# Deleting conflicts in a planar contact layer: limits and scaling

**The statement.** Contacts are vertices, and an edge joins two contacts that may not share a mask. The graph is drawn without crossings, and each edge $e$ has a weight $w_e\ge 0$. A face is odd if its boundary has odd length, a bridge counting twice; the outer face is included. The least weight of edges whose deletion leaves a two-mask layout equals the minimum-weight perfect matching of the odd faces, with shortest dual paths as distances.

**Margin: "odd faces can be paired."** The face lengths add up to twice the number of edges, so the number of odd faces is even.

**Margin: "deletion becomes a dual problem."** Take any two-colouring and let $J$ be its same-colour edges. Walking round a face changes colour an even number of times, so $J$ meets an odd face an odd number of times and an even face an even number of times. Conversely, let $J$ have these parities. Every face then has an even number of edges outside $J$. Summing over the faces inside a cycle counts interior edges twice, so every cycle also has an even number of edges outside $J$. Changing colour across exactly those edges is therefore consistent, and deleting $J$ suffices.

**Margin: "the dual problem becomes a matching."** In the dual, $J$ has odd degree at the odd faces and even degree elsewhere. It splits into edge-disjoint paths pairing the odd faces, plus cycles, so it weighs at least as much as the best matching. Conversely, superpose the matched shortest paths and keep the edges used an odd number of times. The parities are right and the weight is no larger than the matching's. The two minima agree.

**Margin: "polynomial time."** A simple planar graph with $V\ge3$ contacts has at most $2(V-2)$ faces. Dijkstra's algorithm from every odd face takes $O(V^2\log V)$, and Edmonds' matching takes $O(V^3)$. The total is $O(V^3)$.

## A contact strip with every regime in it

**Margin: "weights in nanometres."** Two contacts conflict if their centre distance is below $d$. The weight is the missing distance. Each deleted edge is charged separately, and shifts are assumed to create no new conflict.

The model strip has $n$ columns of two contacts. The spacing is $g$ within a column (a rung) and $p$ between columns (a rail). One further contact beyond each end lies at distance $p$ from both contacts of the end column. The weights are
$$a=d-g,\qquad b=d-p .$$
No other pair conflicts if $g^2+p^2\ge d^2$ and $4p^2-g^2\ge d^2$. The first condition clears the diagonals. The second clears the two end contacts at $n=1$, and it also gives $2p\ge d$.

The two end triangles are the odd faces. A dual path between them either crosses all $n$ rungs or passes through the outer face, crossing at least two edges of weight $b$. Hence
$$C_n=\min(na,\,2b).$$

**Margin: "dimensional analysis."** Multiplying all weights by $\lambda$ multiplies the cost of every deletion set by $\lambda$, hence also the minimum. So $C_n/a$ depends on pure numbers:
$$\frac{C_n}{a}=\min(n,r),\qquad r=\frac{2b}{a}=\frac{2(d-p)}{d-g}.$$

**Margin: "numbers."** Take $d$ = 60 nm, $g$ = 56 nm and $p$ = 49 nm. Then $a$ = 4 nm, $b$ = 11 nm and $r$ = 5.50. Strips of up to 5 columns lose their rungs; longer ones lose one edge at each end, for 22 nm.

## Many strips: the crossover becomes smooth

**Margin: "average over lengths."** Let the strips be separate components. A graph is two-colourable when each component is, so costs add. Assume a geometric length distribution $P(n)=q^{n-1}/\ell$ with $q=1-1/\ell$ and mean $\ell$. Write $m=\lfloor r\rfloor$ and $\theta=r-m$. Since $P(n>k)=q^k$,
$$\frac{\langle C\rangle}{a}=\sum_{k=0}^{m-1}q^k+\theta q^m=\ell-q^m(\ell-\theta).$$
For an assumed $\ell$ = 4 this gives 12.68 nm per strip. A strip of exactly the mean length costs 16.00 nm; the minimum is concave in $n$, so averaging lowers the cost.

**Margin: "short strips, $\ell\to1$."** Here $q\to0$, and for $m\ge1$
$$\langle C\rangle\simeq a\,[\ell-(1-\theta)q^m].$$

**Margin: "long strips, $\ell\to\infty$ at fixed $r$."** Expanding $q^m=(1-1/\ell)^m$ to second order gives
$$\langle C\rangle=2b-\frac{a}{\ell}\left[\frac{m(m-1)}{2}+m\theta\right]+O(\ell^{-2}).$$

**Margin: "in between."** The asymptotes $a\ell$ and $2b$ meet at $\ell=r$. For large $\ell$ at fixed $z=r/\ell$, use $\ln q=-1/\ell-1/(2\ell^2)+\dots$. The terms in $\theta$ cancel at the first correction:
$$\frac{\langle C\rangle}{a}=\ell\,(1-e^{-z})+\frac{z}{2}\,e^{-z}+O(\ell^{-1}).$$
At the crossover the leading cost is the fraction $1-1/e$ of $2b$.

The mean cost per strip $\langle C\rangle$ is plotted against the mean length $\ell$, with $d$ = 60 nm, $g$ = 56 nm and $p$ = 49 nm held fixed. The closed form follows $a\ell$ for short strips and approaches $2b$ from below for long ones. Its gap to the lower of the two asymptotes is widest where they meet, at $\ell=r$ = 5.50.

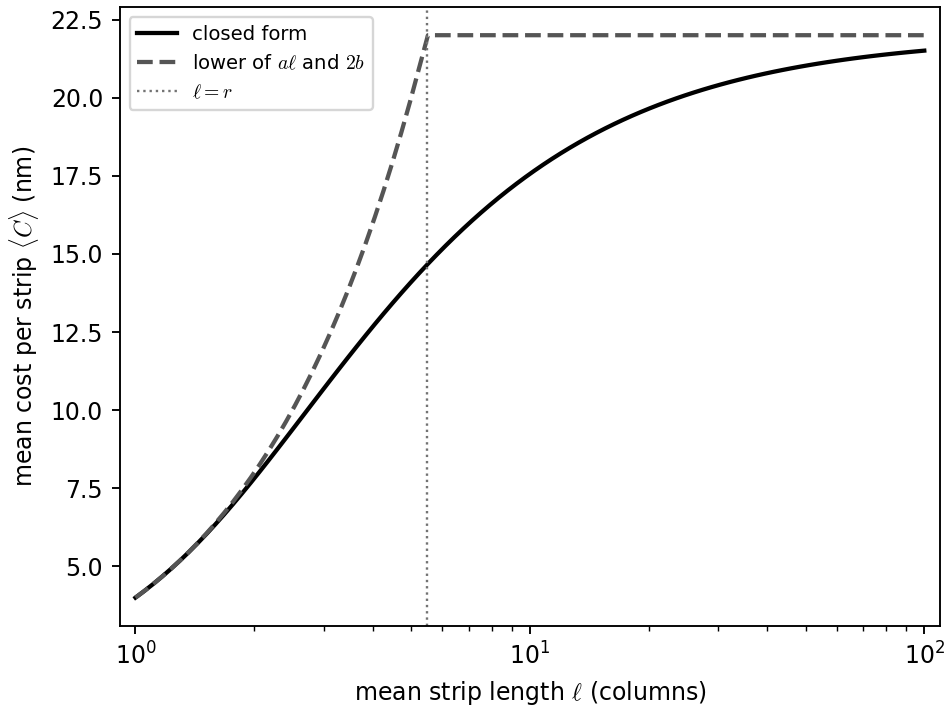

The table uses assumed mean lengths and the spacings above; costs are in nm per strip.

| Mean length $\ell$ | Closed form | Leading term | With first correction |
|---|---|---|---|
| 2 (short) | 7.812 | 8.000 | 7.938 |
| 5.50 (crossover) | 14.67 | 13.91 | 14.64 |
| 50 (long) | 21.02 | 22.00 | 21.00 |

## Turning one spacing at a time

**Margin: "rung spacing $g$."** As $g\to d$, $a\to0$ and $r\to\infty$. The cost tends to $a\ell$, with a deficit of at most $a\ell q^{r-1}$, exponentially small in $1/a$ at fixed $\ell$. At the other end, $r\le1$ gives $\langle C\rangle=2b$ for every length distribution. This begins at $g=2p-d$ = 38 nm, above the diagonal limit $\sqrt{d^2-p^2}$ = 34.6 nm. Just beyond it, for $1\le r<2$, setting $m=1$ gives
$$\langle C\rangle=2b-\frac{2b-a}{\ell}.$$

**Margin: "rail spacing $p$."** Large $p$ makes $b$ small, and the cost is $2b$ from $p=(d+g)/2$ = 58 nm upwards; below that point the last formula supplies the correction. Small $p$ favours rungs. The geometry stops at $p=\sqrt{d^2+g^2}/2$ = 41.0 nm, where $r$ = 9.48 and the mean cost at $\ell$ = 4 is 14.9 nm, against the limiting $a\ell$ = 16 nm.

**Margin: "mask limit $d$, with $g>p$."** While the conflict graph stays the same, each deletion set has a cost linear in $d$, with slope equal to its number of edges. For $n>2$ the slope of $C_n$ falls from $n$ to two at
$$d_\times=\frac{ng-2p}{n-2}.$$
For $n$ = 8 this is 58.33 nm. For $n\le2$ the rungs remain cheaper, because $a<b$.

As $d\to g$ from above, $\langle C\rangle\to a\ell$ and vanishes. At $p<d\le g$ the rungs no longer conflict; a cycle of $2n+2$ edges remains, which needs no deletion.

For large $d$, $r=2+2(g-p)/(d-g)$ falls towards two. Once $d>3g-2p$ = 70 nm, $m=2$ and
$$\langle C\rangle=(1+q)(d-g)+2q^2(g-p).$$
The first term grows with $d$; the second is its constant correction. The diagonals end this regime at $d=\sqrt{g^2+p^2}$ = 74.4 nm, where the mean cost at $\ell$ = 4 is 40.1 nm per strip.